**1. On "the spectrum of the subband energy".** The statement under comment is

$$S_U(\mathbf q)=A^2S_L(\mathbf q)+B^2S_R(\mathbf q)-2AB\,\mathrm{Re}\,S_{LR}(\mathbf q),$$

$$A=\frac{\hbar^2}{2m_z}\psi'(0)^2,\qquad B=\frac{\hbar^2}{2m_z}\psi'(W)^2 .$$

The film is a tall fin. Its sidewalls are hard walls, flat on average, at $z=0$ (left) and $z=W$ (right). The position in the plane of the sidewalls is $\mathbf r=(x,y)$, with $x$ along the channel and $y$ up the fin. The real, normalised subband function $\psi(z)$ obeys

$$-\frac{\hbar^2}{2m_z}\psi''+V\psi=E_n\psi,\qquad \psi(0)=\psi(W)=0,\qquad \int_0^W\psi^2dz=1 .$$

Motion in the plane has mass $m_\parallel$ and energy $\varepsilon_k=\hbar^2k^2/2m_\parallel$.

**2. On the minus sign.** The rough faces lie at $z=\Delta_L(\mathbf r)$ and $z=W+\Delta_R(\mathbf r)$. Both displacements count as positive along $+z$. A positive $\Delta_L$ narrows the fin and a positive $\Delta_R$ widens it, so the width changes by $w=\Delta_R-\Delta_L$.

If each displacement is instead counted along the outward normal, $h_L=-\Delta_L$ and $h_R=\Delta_R$, the cross-spectrum changes sign and the last term of the result becomes $+2AB\,\mathrm{Re}\,S_{h_Lh_R}$. Sidewalls that are anticorrelated on the common axis are therefore correlated along their outward normals. They modulate the width. Sidewalls that are correlated on the common axis displace the centre line.

**3. On the meaning of $S$.** The Fourier convention is $\Delta_{\mathbf q}=\int d^2r\,\Delta(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}$. The roughness has zero mean and is statistically homogeneous. It is cut off outside a patch of area $\mathcal A$, and

$$S_{ij}(\mathbf q)=\lim_{\mathcal A\to\infty}\frac{\langle\Delta_{i,\mathbf q}\Delta_{j,\mathbf q}^*\rangle}{\mathcal A},\qquad S_L=S_{LL},\quad S_R=S_{RR}.$$

Both derivations below look for one object: the potential $U(\mathbf r)$ in the plane which scatters a particle of the subband as the rough faces do, to first order in the displacements. Each must yield

$$U=A\Delta_L-B\Delta_R. \qquad (\star)$$

The step from $(\star)$ to the spectrum is shared, and comment 12 carries it out.

## First derivation: move the boundary condition to the flat faces

**4. On "expand at the wall".** Let the incoming wave be $\Phi_0=\psi(z)e^{i\mathbf k\cdot\mathbf r}$ with energy $E=E_n+\varepsilon_k$. Write the full wave as $\Psi=\Phi_0+\Phi_1$, with $\Phi_1$ of first order in the displacements. The potential $V$ stays fixed in space and continues smoothly past the flat faces; both parts of the wave are assumed to continue smoothly there too. At the left face

$$0=\Psi(\Delta_L,\mathbf r)=\Phi_0(0,\mathbf r)+\Delta_L\partial_z\Phi_0(0,\mathbf r)+\Phi_1(0,\mathbf r)+O(\Delta^2).$$

The first term vanishes. The right face gives a like equation, and together

$$\Phi_1(0,\mathbf r)=-\Delta_L\psi'(0)e^{i\mathbf k\cdot\mathbf r},\qquad \Phi_1(W,\mathbf r)=-\Delta_R\psi'(W)e^{i\mathbf k\cdot\mathbf r}.$$

The rough film with zero boundary values has become a flat film with prescribed boundary values. No perturbing potential has been introduced: inside the film, $\Phi_1$ obeys the unperturbed Schrödinger equation at energy $E$.

**5. On "project onto the subband".** Define $c(\mathbf r)=\int_0^W\psi(z)\Phi_1(z,\mathbf r)\,dz$. Multiply the equation for $\Phi_1$ by $\psi$ and integrate over $z$. Two integrations by parts turn the confinement part into

$$\int_0^W\psi\left(-\frac{\hbar^2}{2m_z}\partial_z^2+V\right)\Phi_1dz
=E_nc-\frac{\hbar^2}{2m_z}\Big[\psi\,\partial_z\Phi_1-\psi'\Phi_1\Big]_0^W .$$

The first boundary term vanishes because $\psi$ does. The second survives because $\Phi_1$ does not vanish on the flat faces. Hence

$$\left(-\frac{\hbar^2}{2m_\parallel}\nabla^2+E_n-E\right)c=-\frac{\hbar^2}{2m_z}\Big[\psi'\Phi_1\Big]_0^W .$$

**6. On the sign of each face.** Insert the boundary values from comment 4:

$$-\frac{\hbar^2}{2m_z}\Big[\psi'\Phi_1\Big]_0^W
=\frac{\hbar^2}{2m_z}\left[\psi'(W)^2\Delta_R-\psi'(0)^2\Delta_L\right]e^{i\mathbf k\cdot\mathbf r}
=-(A\Delta_L-B\Delta_R)e^{i\mathbf k\cdot\mathbf r}.$$

The relative minus sign comes from the upper and lower limits of the integral. The squares arise because one factor $\psi'$ belongs to the incoming wave and the other to the subband onto which the scattered wave is projected.

**7. On "acts as a potential".** A particle confined to the plane, with subband energy $E_n$ and a weak potential $U$, has a first-order scattered wave $c$ that obeys

$$\left(-\frac{\hbar^2}{2m_\parallel}\nabla^2+E_n-E\right)c=-Ue^{i\mathbf k\cdot\mathbf r}.$$

This is the equation of comment 5 with $U=A\Delta_L-B\Delta_R$. Both problems have the same outgoing condition, so they have the same scattered wave. This proves $(\star)$. The lateral scale of the roughness has not been compared with $W$ or with the wavelength, so the argument does not need a locally adjusted subband energy.

## Second derivation: map the rough film onto a flat one

**8. On "change the coordinate".** Now the wave keeps its zero boundary values, and the equation changes. Put

$$z=\zeta+\xi(\zeta,\mathbf r),\qquad \xi=\Delta_L\left(1-\frac{\zeta}{W}\right)+\Delta_R\frac{\zeta}{W}.$$

The rough faces become $\zeta=0$ and $\zeta=W$. In weak form, the Schrödinger equation says that for every test function $\Psi'$ that vanishes on the faces

$$Q=\int d^2r\,dz\left[\frac{\hbar^2}{2m_z}\partial_z\Psi'^*\partial_z\Psi+\frac{\hbar^2}{2m_\parallel}\nabla\Psi'^*\cdot\nabla\Psi+(V-E)\Psi'^*\Psi\right]=0 .$$

To first order the mapping makes four replacements, with $\xi_\zeta=\partial_\zeta\xi$:

- $dz\to(1+\xi_\zeta)d\zeta$;
- $\partial_z\to(1-\xi_\zeta)\partial_\zeta$;
- $\nabla\to\nabla-(\nabla\xi)\partial_\zeta$;
- $V(z)\to V(\zeta)+\xi V'(\zeta)$.

**9. On the terms with gradients of the roughness.** Take $\Psi=\psi(\zeta)e^{i\mathbf k\cdot\mathbf r}$ and the test function $\psi(\zeta)e^{i\mathbf k'\cdot\mathbf r}$, with $\mathbf q=\mathbf k'-\mathbf k$. Let $M$ be the first-order change of $Q$, and let $\xi$ now stand for its Fourier component at $\mathbf q$. Then

$$M=\int_0^W d\zeta\left\{-\xi_\zeta\frac{\hbar^2}{2m_z}\psi'^2+\xi V'\psi^2+\xi_\zeta(V-E)\psi^2
+\frac{\hbar^2}{2m_\parallel}\left[\mathbf k\cdot\mathbf k'\,\xi_\zeta\psi^2-q^2\xi\psi\psi'\right]\right\}.$$

The term in $q^2$ is the product of $\nabla\xi\to i\mathbf q\,\xi$ with the difference of the two wavevectors. Since $\psi\psi'=(\psi^2)'/2$ and $\psi$ vanishes at the faces,

$$-q^2\int_0^W\xi\psi\psi'd\zeta=\frac{q^2}{2}\int_0^W\xi_\zeta\psi^2d\zeta .$$

With $\mathbf k\cdot\mathbf k'+q^2/2=(k^2+k'^2)/2$, the in-plane bracket contributes $\tfrac12(\varepsilon_k+\varepsilon_{k'})\int\xi_\zeta\psi^2d\zeta$. Combined with $-E=-E_n-\varepsilon_k$, this leaves

$$M=M_0+\frac{\varepsilon_{k'}-\varepsilon_k}{2}\int_0^W\xi_\zeta\psi^2d\zeta,$$

$$M_0=\int_0^W\left[-\xi_\zeta\frac{\hbar^2}{2m_z}\psi'^2+\xi V'\psi^2+\xi_\zeta(V-E_n)\psi^2\right]d\zeta .$$

**10. On "the volume terms reduce to the faces".** The last two terms of $M_0$ are $[\xi(V-E_n)]_\zeta\,\psi^2$. Integrate them by parts and use the subband equation in the form $(V-E_n)\psi=(\hbar^2/2m_z)\psi''$:

$$\int_0^W[\xi(V-E_n)]_\zeta\,\psi^2d\zeta=-2\int_0^W\xi(V-E_n)\psi\psi'd\zeta=-\frac{\hbar^2}{2m_z}\int_0^W\xi(\psi'^2)'d\zeta .$$

Together with the first term this is a total derivative:

$$M_0=-\frac{\hbar^2}{2m_z}\int_0^W(\xi\psi'^2)'d\zeta=-\frac{\hbar^2}{2m_z}\Big[\xi\psi'^2\Big]_0^W=A\Delta_{L,\mathbf q}-B\Delta_{R,\mathbf q}.$$

The values of $\xi$ at the two faces are all that survives. Any other smooth interpolation between the same face values gives the same $M_0$.

**11. On "elastic".** Let $\chi_1$ be the first-order wave in the mapped film and $\tilde c_{\mathbf k'}$ its component along $\psi e^{i\mathbf k'\cdot\mathbf r}$. Give $E$ an infinitesimal positive imaginary part, so that the outgoing wave decays at large distance. The weak equation then reads

$$(\varepsilon_{k'}-\varepsilon_k)\,\tilde c_{\mathbf k'}=-M .$$

The outgoing amplitude is set by the pole at $\varepsilon_{k'}=\varepsilon_k$. There the second part of $M$ vanishes, and $M=M_0$ is the Fourier component $U_{\mathbf q}$ of the potential in $(\star)$. This completes the second derivation.

The part of $M$ that vanishes on the energy shell comes from the coordinate and has no effect on scattering. To return to the original coordinate, use $\Phi_1=\chi_1-\xi\,\partial_z\Phi_0$. This adds $-\int\xi\psi\psi'd\zeta=\tfrac12\int\xi_\zeta\psi^2d\zeta$ to $\tilde c_{\mathbf k'}$, which cancels the contribution of that part. What remains is $-U_{\mathbf q}/(\varepsilon_{k'}-\varepsilon_k)$, in agreement with comment 7 for every $\mathbf k'$.

## From the potential to the spectrum

**12. On "interference".** Square the Fourier component of $(\star)$:

$$|U_{\mathbf q}|^2=A^2|\Delta_{L,\mathbf q}|^2+B^2|\Delta_{R,\mathbf q}|^2-AB\left(\Delta_{L,\mathbf q}\Delta_{R,\mathbf q}^*+\Delta_{L,\mathbf q}^*\Delta_{R,\mathbf q}\right).$$

The bracket is twice the real part of $\Delta_{L,\mathbf q}\Delta_{R,\mathbf q}^*$. Average, divide by $\mathcal A$ and let the patch grow: the result of comment 1 follows. The faces add as amplitudes, and the cross term is what distinguishes this from a sum of two separate scattering rates.

**13. On "Re".** The cross-spectrum can be complex. Let the right sidewall repeat the left one with an offset $\mathbf s$, so that $\Delta_R(\mathbf r)=\Delta_L(\mathbf r-\mathbf s)$. Then $\Delta_{R,\mathbf q}=e^{-i\mathbf q\cdot\mathbf s}\Delta_{L,\mathbf q}$ and $S_{LR}=S_Le^{i\mathbf q\cdot\mathbf s}$. For $A=B$,

$$S_U=A^2S_L\left[2-2\cos(\mathbf q\cdot\mathbf s)\right].$$

An offset copy therefore scatters at wavevectors where $\mathbf q\cdot\mathbf s$ is not a multiple of $2\pi$, provided that $S_L$ is nonzero there.

**14. On "symmetric film".** Symmetry means $V(W-z)=V(z)$. A bound state between two walls in one dimension is nondegenerate, so $\psi$ is even or odd about the middle, and $A=B$. Identical displacements $\Delta_L=\Delta_R$ then give $U=0$ at every $\mathbf q$.

Without symmetry, multiply the subband equation by $2\psi'$ and integrate across the film. The outcome is a balance of forces:

$$A-B=\int_0^WV'(z)\psi(z)^2dz .$$

Identical displacements $\Delta$ thus leave $U=\Delta\int V'\psi^2dz$, the work done when the film is shifted against a fixed potential. If $V$ were instead carried along with the faces, its change $-\Delta V'$ would add $-\Delta\int V'\psi^2dz$ and cancel this remainder.

**15. On "intrasubband".** Project the scattered wave of comment 5 onto another subband $\psi_m$. The same steps give

$$U_{mn}=\frac{\hbar^2}{2m_z}\left[\psi_m'(0)\psi_n'(0)\Delta_L-\psi_m'(W)\psi_n'(W)\Delta_R\right].$$

In a symmetric film the two products of slopes are equal for states of equal parity and opposite for states of opposite parity. Identical displacements therefore cancel between states of equal parity, but they add between states of opposite parity.

## The fin with width modulation

**16. On "anticorrelated".** Let both sidewalls have the spectrum $S$ and let $S_{LR}=\rho S$ with real $\rho$. In a symmetric fin

$$S_U=2(1-\rho)A^2S=A^2S_w,$$

where $S_w=S_L+S_R-2\,\mathrm{Re}\,S_{LR}$ is the spectrum of the width. Perfect anticorrelation, $\rho=-1$, gives twice the value for independent sidewalls and four times the value for one rough sidewall.

For $V=0$ the ground subband has $E_1=\hbar^2\pi^2/2m_zW^2$, and the wall force is

$$A=B=\frac{\hbar^2\pi^2}{m_zW^3}=-\frac{dE_1}{dW}.$$

**17. On the size of the effect in a model fin.** Take a width of 8 nm. The assumed mass is 0.3 electron masses in all directions, and the assumed rms displacement of each sidewall is $\sigma$ = 0.3 nm. With $V=0$ the wall force is 4.90 meV/nm.

For comparison, tilt the potential as $V=\tau\hbar^2z/(2m_zW^3)$ with an assumed $\tau$ = 27. The ground subband then has $A$ = 9.01 meV/nm and $B$ = 2.31 meV/nm. Integration of $S_U$ over $\mathbf q$ gives the rms potential

$$U_{\rm rms}=\sigma\sqrt{A^2+B^2-2\rho AB}.$$

The third row uses an assumed partial anticorrelation.

The rms potential falls as $\rho$ rises from −1 to 1, but it reaches zero only for the flat potential; the tilted one leaves 2.01 meV at $\rho=1$. The curves show $U_{\rm rms}$ against $\rho$ for $V=0$ and for $\tau$ = 27, with the width held at 8 nm, the mass at 0.3 electron masses and $\sigma$ at 0.3 nm.

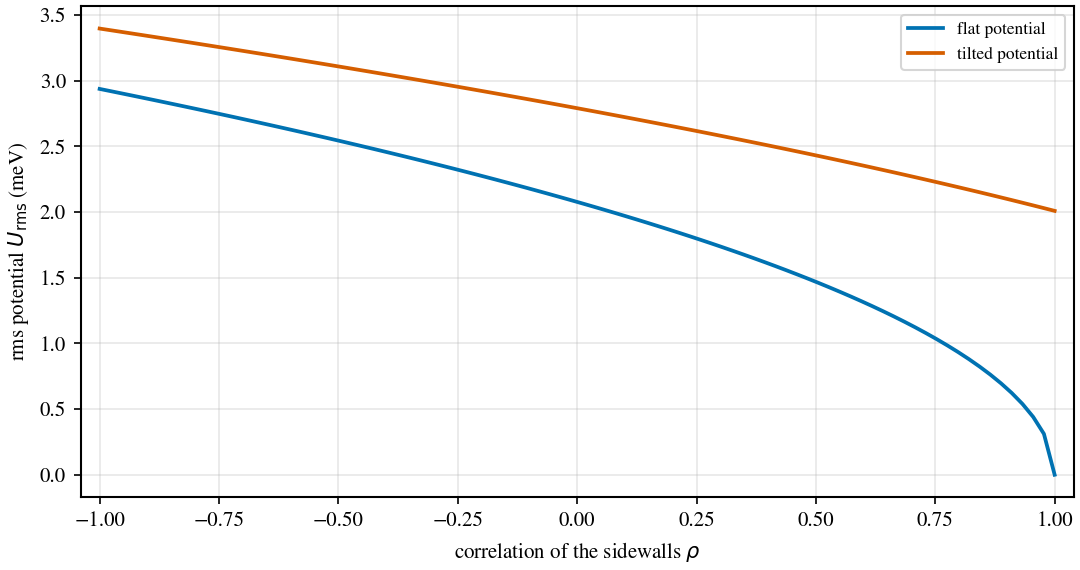

| $\rho$ | $U_{\rm rms}$, flat potential (meV) | $U_{\rm rms}$, tilted potential (meV) |
|---|---|---|
| 1 | 0 | 2.01 |
| 0 | 2.08 | 2.79 |
| −0.8 | 2.79 | 3.28 |
| −1 | 2.94 | 3.40 |

**18. On sidewalls that are uniform up the fin.** Let the model sidewalls vary along $x$ and not along $y$. Then $S_U(\mathbf q)=2\pi\delta(q_y)s_U(q_x)$, and $k_y$ is conserved. Elastic scattering that changes the state must reverse $k_x$. Fermi's golden rule gives the backscattering rate

$$\frac1{\tau_b}=\frac{2\pi}{\hbar}\int\frac{d^2k'}{(2\pi)^2}S_U(\mathbf k'-\mathbf k)\,\delta(\varepsilon_{k'}-\varepsilon_k)\Big|_{k_x'=-k_x}=\frac{s_U(2k_x)}{\hbar^2v_x},\qquad v_x=\frac{\hbar|k_x|}{m_\parallel}.$$

Assume the autocorrelation $\sigma^2e^{-x^2/\Lambda^2}$ for each sidewall, with an assumed $\Lambda$ = 5 nm. Its spectrum is $s(q)=\sqrt\pi\,\sigma^2\Lambda e^{-q^2\Lambda^2/4}$. For $V=0$ and an energy of 10 meV in the motion along $x$, independent sidewalls give a rate of 1.14 × 10¹¹ s⁻¹. With $\rho$ = −0.8 the rate is 2.05 × 10¹¹ s⁻¹. The ratio of the two is $1-\rho$.

## What each route assumes

**19. Shared premises.** Both routes use hard walls, one parabolic band with constant masses $m_z$ and $m_\parallel$, and a potential $V$ that does not respond to the roughness. Both keep the first order in the displacements. The spectrum also needs zero-mean, homogeneous roughness, and the rate in comment 18 needs the golden rule.

**20. Premises of the first route.** The waves must continue smoothly from the flat faces to the rough ones. The dropped terms include $\Delta\,\partial_z\Phi_1$. For large $q$, a component of $\Phi_1$ falls off from its face as $e^{-\kappa z}$, with $\kappa\approx q\sqrt{m_z/m_\parallel}$. The route therefore asks for $\kappa|\Delta|\ll1$ as well as for displacements that are small on the scale over which $\psi$ varies. It does not differentiate $\Delta_L$ or $\Delta_R$.

**21. Premises of the second route.** The displacements must be differentiable, since $\nabla\xi$ enters the mapped equation. The dropped terms contain $\xi_\zeta^2$ and $|\nabla\xi|^2$, so the route asks for $|\Delta_R-\Delta_L|\ll W$ and, with comparable masses, for small slopes $|\nabla\Delta|\ll1$. In addition $V$ must be well described by its linear expansion over the distance $\xi$. The model sidewall of comment 18 has an rms slope $\sqrt2\,\sigma/\Lambda$ = 0.0849. The route needs no continuation of the wave outside its domain, because the mapped wave lives between fixed faces.